# How long to switch off so that a blind via refills

Dear colleague,

Your off-time between pulses has to let the metal-bearing species diffuse back to the bottom of the opening. For a straight opening of depth $L$, emptied completely by the preceding pulse, an off-time

$$t_{\rm off}=\frac{4L^2}{\pi^2 D}\,\ln\frac{4}{\pi\varepsilon}$$

brings the concentration at every depth to within a fraction $\varepsilon$ of the bath value. Here is the derivation, with a bound on the error made by keeping one exponential.

## Premises and conventions

The depth $z$ runs from the mouth, $z=0$, to the metal surface at the bottom, $z=L$. Time $t$ starts when the current is switched off. The concentration of the metal-bearing species is $c$, its bath value is $c_b$, and the target satisfies $0<\varepsilon<1$. I assume the following.

1. The species moves by diffusion with constant coefficient $D$. Convection, electric migration and reactions in the liquid are set to zero inside the opening.
2. The side walls are parallel to $z$, and no species crosses them.
3. No species reacts at the bottom during the off-time, and the bottom stays in place.
4. The mouth is held at $c=c_b$ for $t>0$.
5. At $t=0$ the opening is empty: $c=0$ throughout.

## From three dimensions to one

The flux is $-D\nabla c$, so conservation of the species gives $\partial c/\partial t=D\nabla^2c$. It is convenient to follow the fractional deficit

$$u=1-\frac{c}{c_b}.$$

It obeys the same equation, with $u=0$ at the mouth, zero normal derivative on walls and bottom, and $u=1$ at the start.

This problem has one solution. The difference $w$ of two solutions starts at zero, vanishes at the mouth and has zero normal derivative on the other surfaces. Multiplying its equation by $w$ and integrating by parts over the volume of the opening gives

$$\frac{d}{dt}\int \frac{w^2}{2}\,dV=-D\int|\nabla w|^2\,dV\le 0,$$

because the surface term $D\oint w\,\partial_n w\,dA$ vanishes. The integral of $w^2$ starts at zero and cannot grow, so $w=0$.

A function $u(z,t)$ without lateral dependence has zero normal derivative on the side walls. If it also satisfies

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2},\qquad u(0,t)=0,\qquad \frac{\partial u}{\partial z}(L,t)=0,\qquad u(z,0)=1,$$

it is therefore the solution of the three-dimensional problem. The width and the shape of the cross-section drop out under these premises.

## The modes

Try $u=Z(z)T(t)$. Dividing the equation by $DZT$ gives

$$\frac{T'}{DT}=\frac{Z''}{Z}=-\lambda,$$

where $\lambda$ is constant, since one side depends on $t$ and the other on $z$. Multiplying $Z''=-\lambda Z$ by $Z$ and integrating, with $Z(0)=0$ and $Z'(L)=0$, gives

$$\int_0^L Z'^2\,dz=\lambda\int_0^L Z^2\,dz .$$

Hence $\lambda>0$: the value zero would make $Z$ constant, and $Z(0)=0$ would then make it vanish. Write $\lambda=k^2$. The condition at the mouth leaves $Z=\sin kz$, and the condition at the bottom requires $\cos kL=0$. The allowed values are

$$k_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\dots$$

and the time factor of each mode is $\exp(-Dk_n^2t)$.

By the Sturm–Liouville theorem these sines are orthogonal and complete for square-integrable functions on $(0,L)$. Each has $\int_0^L\sin^2k_nz\,dz=L/2$. The coefficients of the initial value $u=1$ are therefore

$$b_n=\frac{2}{L}\int_0^L\sin k_nz\,dz=\frac{2}{Lk_n}(1-\cos k_nL)=\frac{4}{(2n+1)\pi}.$$

Define the decay factor of the slowest mode,

$$q(t)=\exp\!\left(-\frac{\pi^2Dt}{4L^2}\right).$$

Since $k_n^2=(2n+1)^2k_0^2$, mode $n$ decays as $q^{(2n+1)^2}$, and

$$u(z,t)=\frac4\pi\sum_{n=0}^{\infty}\frac{q^{(2n+1)^2}}{2n+1}\,\sin\frac{(2n+1)\pi z}{2L}.$$

For $t>0$ the factors $q^{(2n+1)^2}$ fall faster than any power of $n$, so the series may be differentiated term by term and satisfies the equation. As $t\to0$ it tends to 1 in the mean-square sense, which is how the initial condition is understood at the mouth, where the concentration jumps.

## The bottom refills last

To see where the deficit is largest, put $v=\pi z/(2L)$ and differentiate:

$$\frac{\partial u}{\partial z}=\frac2L\,S(v,q),\qquad S(v,q)=\sum_{n=0}^{\infty}q^{(2n+1)^2}\cos(2n+1)v .$$

Jacobi's triple-product identity, valid for $0<q<1$, turns this sum into

$$S(v,q)=q\cos v\prod_{m=1}^{\infty}(1-q^{8m})\left(1+2q^{8m}\cos2v+q^{16m}\right).$$

The last bracket is at least $(1-q^{8m})^2$, which is positive. For $0\le z<L$ we also have $\cos v>0$. So $u$ rises with depth, and its largest value is the one at the bottom. A target met there is met throughout the opening.

Let $\delta(t)=u(L,t)$ be this bottom deficit. With $\sin[(2n+1)\pi/2]=(-1)^n$,

$$\delta(t)=\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,q^{(2n+1)^2}.$$

The same product shows that $\delta$ falls steadily. The diffusion equation at $z=L$ gives

$$\frac{d\delta}{dt}=D\,\frac{\partial^2u}{\partial z^2}\bigg|_{z=L}=\frac{\pi D}{L^2}\,\frac{\partial S}{\partial v}\bigg|_{v=\pi/2}=-\frac{\pi D}{L^2}\,q\prod_{m=1}^{\infty}(1-q^{8m})^3<0 .$$

Here the derivative acts on $\cos v$, because every other contribution is multiplied by $\cos(\pi/2)=0$. Since $\delta$ falls continuously from 1 to 0, there is one time $t_*$ at which $\delta(t_*)=\varepsilon$.

## One exponential, with its error

The terms of the series for $\delta$ alternate in sign and decrease in size. Its sum therefore lies between its first two partial sums:

$$\frac4\pi\left(q-\frac{q^9}{3}\right)<\delta(t)<\frac4\pi\,q .$$

At late times $q\to0$, and the ratio of the two bounds tends to 1. This gives the late-time law

$$\delta(t)\simeq\frac4\pi\exp\!\left(-\frac{\pi^2Dt}{4L^2}\right).$$

Set the upper bound equal to $\varepsilon$. Then $q=\pi\varepsilon/4$, and taking the logarithm yields

$$\boxed{\,t_{\rm off}=\frac{4L^2}{\pi^2D}\,\ln\frac{4}{\pi\varepsilon}\,}$$

This time is positive because $\varepsilon<1<4/\pi$. Inserting $q=\pi\varepsilon/4$ in both bounds gives

$$\varepsilon\left[1-\frac13\left(\frac{\pi\varepsilon}{4}\right)^8\right]<\delta(t_{\rm off})<\varepsilon .$$

So the off-time is sufficient: the deficit has already passed below the target. Because $\delta$ decreases, $t_*<t_{\rm off}$.

The time given away can be bounded too. Let $q_*=q(t_*)$. The lower bound at $t_*$ reads

$$q_*\left(1-\frac{q_*^8}{3}\right)<\frac{\pi\varepsilon}{4}.$$

Since $q_*<1$, the bracket exceeds $2/3$, and hence $q_*<3\pi\varepsilon/8$. The definition of $q$ gives $t_{\rm off}-t_*=(4L^2/\pi^2D)\ln[q_*/(\pi\varepsilon/4)]$. Putting these together, for $\varepsilon\le1/2$,

$$0<t_{\rm off}-t_*<-\frac{4L^2}{\pi^2D}\,\ln\!\left[1-\frac13\left(\frac{3\pi\varepsilon}{8}\right)^8\right].$$

## If the pulse did not empty the opening

Suppose premise 5 is replaced by any starting distribution with $0\le c\le c_b$, even one that varies across the opening. Let $w$ now be the deficit after complete depletion minus the deficit after this milder start. It begins non-negative, vanishes at the mouth and has zero normal derivative elsewhere. Its negative part, $w_-=\max(-w,0)$, obeys

$$\frac{d}{dt}\int\frac{w_-^2}{2}\,dV=-D\int|\nabla w_-|^2\,dV\le0$$

and starts at zero, so it remains zero. The milder start thus has a deficit no larger than $u$ at each point and time, and $t_{\rm off}$ is sufficient for it as well.

## Your gold bump opening

Take an opening 30 µm wide in resist 25 µm thick, before any gold has filled it, so that $L$ equals the resist thickness. For the gold-bearing species I use an assumed diffusion coefficient of 10⁻⁹ m²/s; the times below are therefore those of the model. The target is $\varepsilon=$ 0.05.

The slowest mode has the time constant

$$\frac{4L^2}{\pi^2D}=\ $$ 0.253 s,

and the logarithm is $\ln[4/(\pi\varepsilon)]=$ 3.24. Their product is the off-time:

**$t_{\rm off}=$ 0.820 s.**

The width of the opening did not enter. The bottom deficit at this time lies below the target by a relative amount smaller than 1.9 × 10⁻¹², and the time given away is less than 1.2 × 10⁻¹¹ s. Tightening the target by a further factor of ten adds $(4L^2/\pi^2D)\ln10=$ 0.583 s. Halving the depth at the same target divides the off-time by four, to 0.205 s.

Keeping one exponential of the series for $\delta(t)$ is the step that gave $t_{\rm off}$, and the figure compares the two for this opening, with $L=$ 25 µm and $D=$ 10⁻⁹ m²/s held fixed. The single exponential lies visibly above the full series only at early times. The curves have merged well before they reach the target $\varepsilon=$ 0.05 at $t_{\rm off}$.

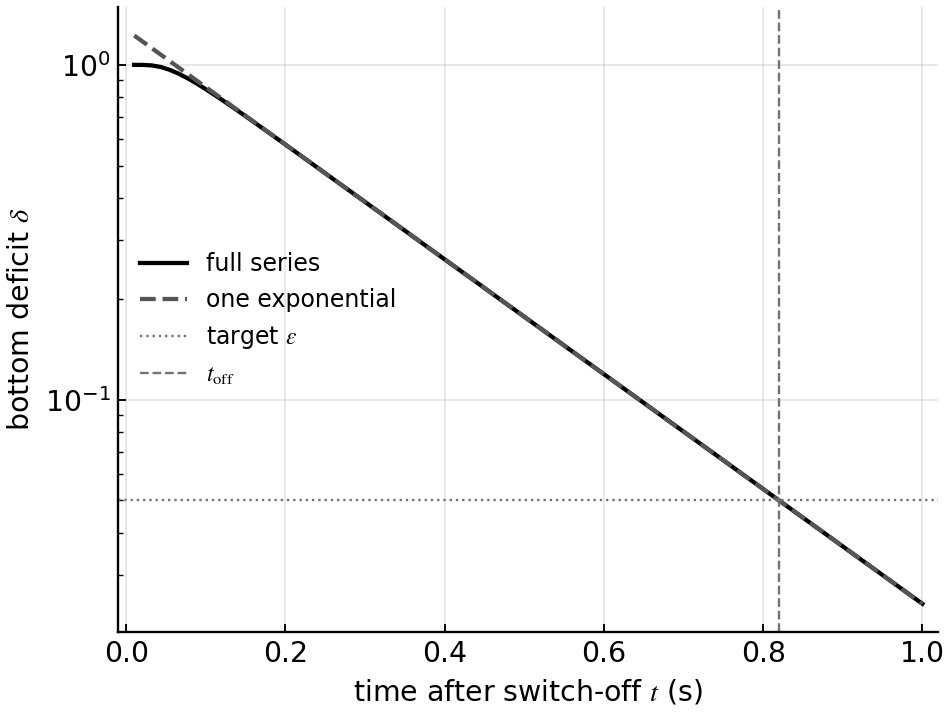

